# Why does a gentler bend not reduce the ion offset in a magnetic filter?

**Question.** My magnetic filter turns a stream of aluminium ions through 60° in a toroidal field of 0.6 T. The curvature drift speed is $mv^2/(QeBR)$, so it falls when the bend radius $R$ grows. I therefore expected a gentler bend to shrink the distance by which the ions leave the bend plane. The formula I was given for that distance is $\varphi mv/(QeB)$, with no $R$ in it. Where did the radius go, and does the formula hold for an ion that enters straight along the field? For numbers, please take an assumed ion speed of 15000 m/s for the charge states 1, 2 and 3, and an assumed bend radius of 0.2 m.

---

**Answer.** The drift speed falls as $1/R$, but the time spent in the bend grows as $R$. The product keeps the field, the speed and the bend angle. The problems below derive this from the equation of motion and then bound the deviation for an ion that enters along the field.

**Conventions.** Cylindrical coordinates $(r,\theta,z)$ are right-handed, with the $z$ axis through the centre of curvature and normal to the bend plane. The field points along $+\hat\theta$, and the ions travel towards $+\theta$. The charge is $q=Qe>0$, the motion is non-relativistic, and collisions are left out. The bend angle $\varphi$ is in radians. $B$ without an argument means the field at $r=R$, and

$$\omega=\frac{qB}{m},\qquad \rho=\frac{v}{\omega}=\frac{mv}{qB},\qquad \varepsilon=\frac{\rho}{R}.$$

"Magnetised" means $\varepsilon\ll1$. There is no electric field until Problem 6.

## Problem 1: the field in the bend

*The static field in the duct is azimuthal and depends on $r$ alone. The coil currents lie outside the duct, and the current of the ions is left out. Find $B(r)$.*

**Solution.** Without current in the duct, Ampère's law gives $\nabla\times\mathbf B=0$. Its $z$ component is

$$\frac1r\frac{d}{dr}\bigl[rB(r)\bigr]=0,$$

so $rB(r)$ is constant:

$$B(r)=\frac{BR}{r}.$$

The field is stronger on the inside of the bend. The constancy of $rB(r)$ is used again in Problem 4.

## Problem 2: an orbit of constant radius

*Find the velocity along $z$ that lets an ion of speed $v$ along the field stay at $r=R$.*

**Solution.** With $\hat r\times\hat\theta=\hat z$ and $\hat z\times\hat\theta=-\hat r$, the magnetic force is

$$q\,\mathbf v\times\mathbf B=qB(r)\,(-\dot z\,\hat r+\dot r\,\hat z).$$

The three components of the equation of motion are

$$\ddot r-r\dot\theta^2=-\frac{q}{m}B(r)\,\dot z,\qquad \frac{d}{dt}(r^2\dot\theta)=0,\qquad \ddot z=\frac{q}{m}B(r)\,\dot r .$$

Set $r=R$ and $R\dot\theta=v$. The second equation makes $v$ constant, and the third makes $\dot z$ constant. The first becomes $v^2/R=\omega\dot z$, hence

$$\dot z=v_{\rm d}=\frac{v^2}{\omega R}=\frac{mv^2}{qBR}=\varepsilon v .$$

This is the curvature drift speed. The orbit is a helix around the $z$ axis, and the magnetic force on the $z$ motion supplies the centripetal force. Since $v$ enters squared, reversing the direction of travel leaves the drift direction unchanged. Reversing the field reverses the drift.

## Problem 3: the offset at the exit

*How far from the bend plane is this ion after the bend angle $\varphi$?*

**Solution.** The ion turns at the rate $\dot\theta=v/R$, so it needs the time $T=R\varphi/v$. Its offset is

$$\delta=v_{\rm d}T=\frac{mv^2}{qBR}\,\frac{R\varphi}{v}=\frac{\varphi mv}{QeB}=\varphi\rho .$$

The radius cancels. The offset is the bend angle times the length $\rho$, which is the gyroradius the ion would have if its speed $v$ were perpendicular to the field.

The comparison holds $B$ on the path fixed. Two other comparisons give a different answer:

- **Same coil, different entry radius.** By Problem 1, an ion of the same speed at radius $r$ sees $BR/r$. Its offset is $\varphi mvr/(qBR)$, which grows in proportion to $r$.
- **Different bends with the same product $BR$.** The gentler bend then has the weaker field, and the offset grows in proportion to $R$.

## Problem 4: the offset of an arbitrary orbit

*Drop the assumption of constant radius. Find the offset of an ion that moves radially as well.*

**Solution.** Multiply the radial equation by $r$ and use $rB(r)=RB$:

$$r\ddot r=r^2\dot\theta^2-\omega R\,\dot z .$$

Adding $\dot r^2$ to both sides makes the left side a total derivative:

$$\frac{d}{dt}(r\dot r)=\dot r^2+r^2\dot\theta^2-\omega R\,\dot z .$$

Let $\ell=r^2\dot\theta$, which is constant by Problem 2. Then

$$\int_0^T r^2\dot\theta^2\,dt=\int_0^{\varphi}\ell\,d\theta=\ell\varphi .$$

Integration from entry to exit gives

$$\delta=\frac{\varphi\ell}{\omega R}+\frac1{\omega R}\int_0^T\dot r^2\,dt-\frac{\bigl[r\dot r\bigr]_0^T}{\omega R}. \tag{1}$$

No expansion in $\varepsilon$ has been made. The first term is the curvature result, because

$$\frac{\ell}{\omega R}=\frac{m\,r\dot\theta}{q\,B(r)} .$$

The parallel speed $r\dot\theta$ and the field $B(r)$ both vary as $1/r$ along the orbit, so their ratio is a constant of the motion. It may be evaluated at any point of the path.

The second term belongs to the radial motion. Take an ion that gyrates with perpendicular speed $u$, where $u/\omega\ll R$ and $\varepsilon\ll1$. To leading order $\dot r=u\cos(\omega t+\alpha)$, with $\alpha$ the initial phase, and the mean of $\dot r^2$ over a gyration is $u^2/2$. Over whole gyrations the last term of (1) vanishes. With $T=R\varphi/v$, the second term adds

$$\delta_{\nabla B}=\frac{\varphi mu^2}{2qBv}.$$

This is the gradient drift. It is also free of $R$ and has the same sign as the curvature drift. The formula in the question is the curvature part, and it is the whole leading-order offset when $u\ll v$.

## Problem 5: entry straight along the field

*An ion enters at $r=R$ with speed $v$ along the field and no other velocity. Bound the difference between its offset and $\varphi\rho$.*

**Solution.** This ion lacks the velocity $v_{\rm d}$ of the helix, so it starts to move outwards. Let $s=\ln(r/R)$. Integrating the $z$ equation of Problem 2 from entry, where $\dot z=0$, gives

$$\dot z=\omega R\,s .$$

The magnetic force does no work, so the total speed stays $v$. With $\ell=Rv$, the parallel speed is $Rv/r=ve^{-s}$, and

$$\dot r^2=v^2\left(1-e^{-2s}\right)-\omega^2R^2s^2 .$$

For $s<0$ the right side is negative, so the ion never moves inside $r=R$. For $s\ge0$ the inequality $1-e^{-2s}\le2s$ gives

$$0\le\dot r^2\le2v^2s-\omega^2R^2s^2 .$$

Two bounds follow. The right side must not be negative, so $s\le2\varepsilon^2$. Its maximum lies at $s=\varepsilon^2$ and equals $\varepsilon^2v^2$, so $|\dot r|\le\varepsilon v=v_{\rm d}$.

The transit time is bounded as well:

$$T=\int_0^\varphi\frac{r^2}{\ell}\,d\theta\le\frac{R\varphi}{v}\,e^{4\varepsilon^2}.$$

In equation (1) the first term is $\varphi\rho$. The second lies between zero and $\varphi\rho\,\varepsilon^2e^{4\varepsilon^2}$, and the third has a magnitude of at most $\rho\,\varepsilon e^{2\varepsilon^2}$. Therefore

$$|\delta-\varphi\rho|\le\Delta,\qquad \Delta=\rho\left(\varepsilon e^{2\varepsilon^2}+\varphi\varepsilon^2e^{4\varepsilon^2}\right). \tag{2}$$

At a fixed bend angle $\Delta/(\varphi\rho)$ tends to zero with $\varepsilon$. The formula thus holds for a magnetised ion entering along the field, and at fixed $\rho$ a larger bend radius tightens the bound.

Inequality (2) confines the offset of an ion entering along the field to the range between $\varphi\rho-\Delta$ and $\varphi\rho+\Delta$. The figure shows these limits against the bend radius for aluminium ions of mass 26.98 amu with $Q=1$, at a fixed field of 0.6 T, a bend angle of 60° and the assumed speed of 15000 m/s. The line $\varphi\rho$ is level, and the two limits close in on it as $R$ grows.

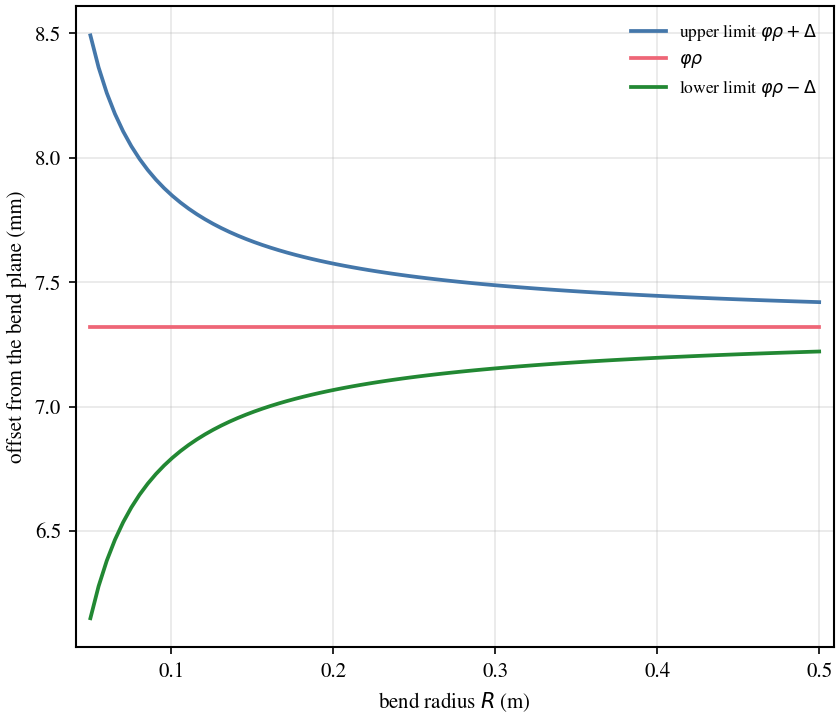

The leading-order motion shows the origin of the deviation. For $r=R+x$ with $x\ll R$, the radial equation reduces to $\ddot x+\omega^2x=v^2/R$. Its solution from rest at $x=0$ gives

$$\dot z=\omega x=v_{\rm d}\,(1-\cos\omega t).$$

The ion advances along $z$ in steps, with the mean speed $v_{\rm d}$.

## Problem 6: what a polarisation field would change

*Add a static radial electric field with the value $E_r$ at $r=R$, counted positive when it points away from the centre of curvature. Find the new offset of the constant-radius orbit.*

**Solution.** The radial balance becomes

$$-\frac{mv^2}{R}=qE_r-qB\dot z,$$

so that

$$\dot z=\frac{mv^2}{qBR}+\frac{E_r}{B},\qquad \delta=\frac{\varphi mv}{qB}+\frac{\varphi RE_r}{vB}.$$

For a given $E_r$ the radius is back in the offset, which is why the result needs the condition $E_r=0$. The offset vanishes for

$$E_r=-\frac{mv^2}{QeR}.$$

This field points towards the centre of curvature, and the electric force then supplies the whole centripetal force. The required value depends on $Q$. At equal speed and equal $E_r$, the second term of $\delta$ is the same for every charge state. The field therefore shifts all of them together and leaves the distances between them unchanged.

## Problem 7: aluminium ions in the filter

*Apply the result to ions of mass 26.98 amu in the 60° filter at 0.6 T. Use the assumed speed of 15000 m/s and the assumed bend radius of 0.2 m. Each charge state is given the same mass.*

**Solution.** The bend angle is 1.047 rad. For $Q=1$,

$$\rho=\frac{mv}{eB}$$

is 6.99 mm, and the offset $\varphi\rho$ is 7.32 mm. Both lengths scale as $1/Q$, and so do $\varepsilon$ and $v_{\rm d}$:

| $Q$ | $\varepsilon$ | $v_{\rm d}$ (m/s) | offset $\varphi\rho$ (mm) | bound $\Delta$ from (2) (mm) |
|---|---|---|---|---|
| 1 | 0.0350 | 524 | 7.32 | 0.254 |
| 2 | 0.0175 | 262 | 3.66 | 0.0622 |
| 3 | 0.0117 | 175 | 2.44 | 0.0275 |

For each of the three charge states, $\Delta$ is less than a twentieth of the offset. Ions that enter along the field therefore leave the bend plane by $\varphi mv/(QeB)$ to within that margin.

Now double the bend radius at the same field, for $Q=1$ on the constant-radius orbit:

| $R$ (m) | $v_{\rm d}$ (m/s) | transit time (s) | offset (mm) |
|---|---|---|---|
| 0.2 | 524 | 1.40 × 10⁻⁵ | 7.32 |
| 0.400 | 262 | 2.79 × 10⁻⁵ | 7.32 |

The gentler bend halves the drift speed and doubles the transit time, so the offset stays the same. A stronger field does reduce it: doubling $B$ halves the offset of every charge state.

The charge states leave the filter at different heights. Between $Q=1$ and $Q=3$ the separation is 4.88 mm. Holding the $Q=1$ ions in the bend plane would take an inward electric field of 315 V/m at the assumed bend radius. By Problem 6, the same field would push the $Q=2$ and $Q=3$ ions to the opposite side of the plane and keep that separation.

These millimetre values belong to the model with the assumed speed. For another speed $v$, the offsets scale in proportion to $v$.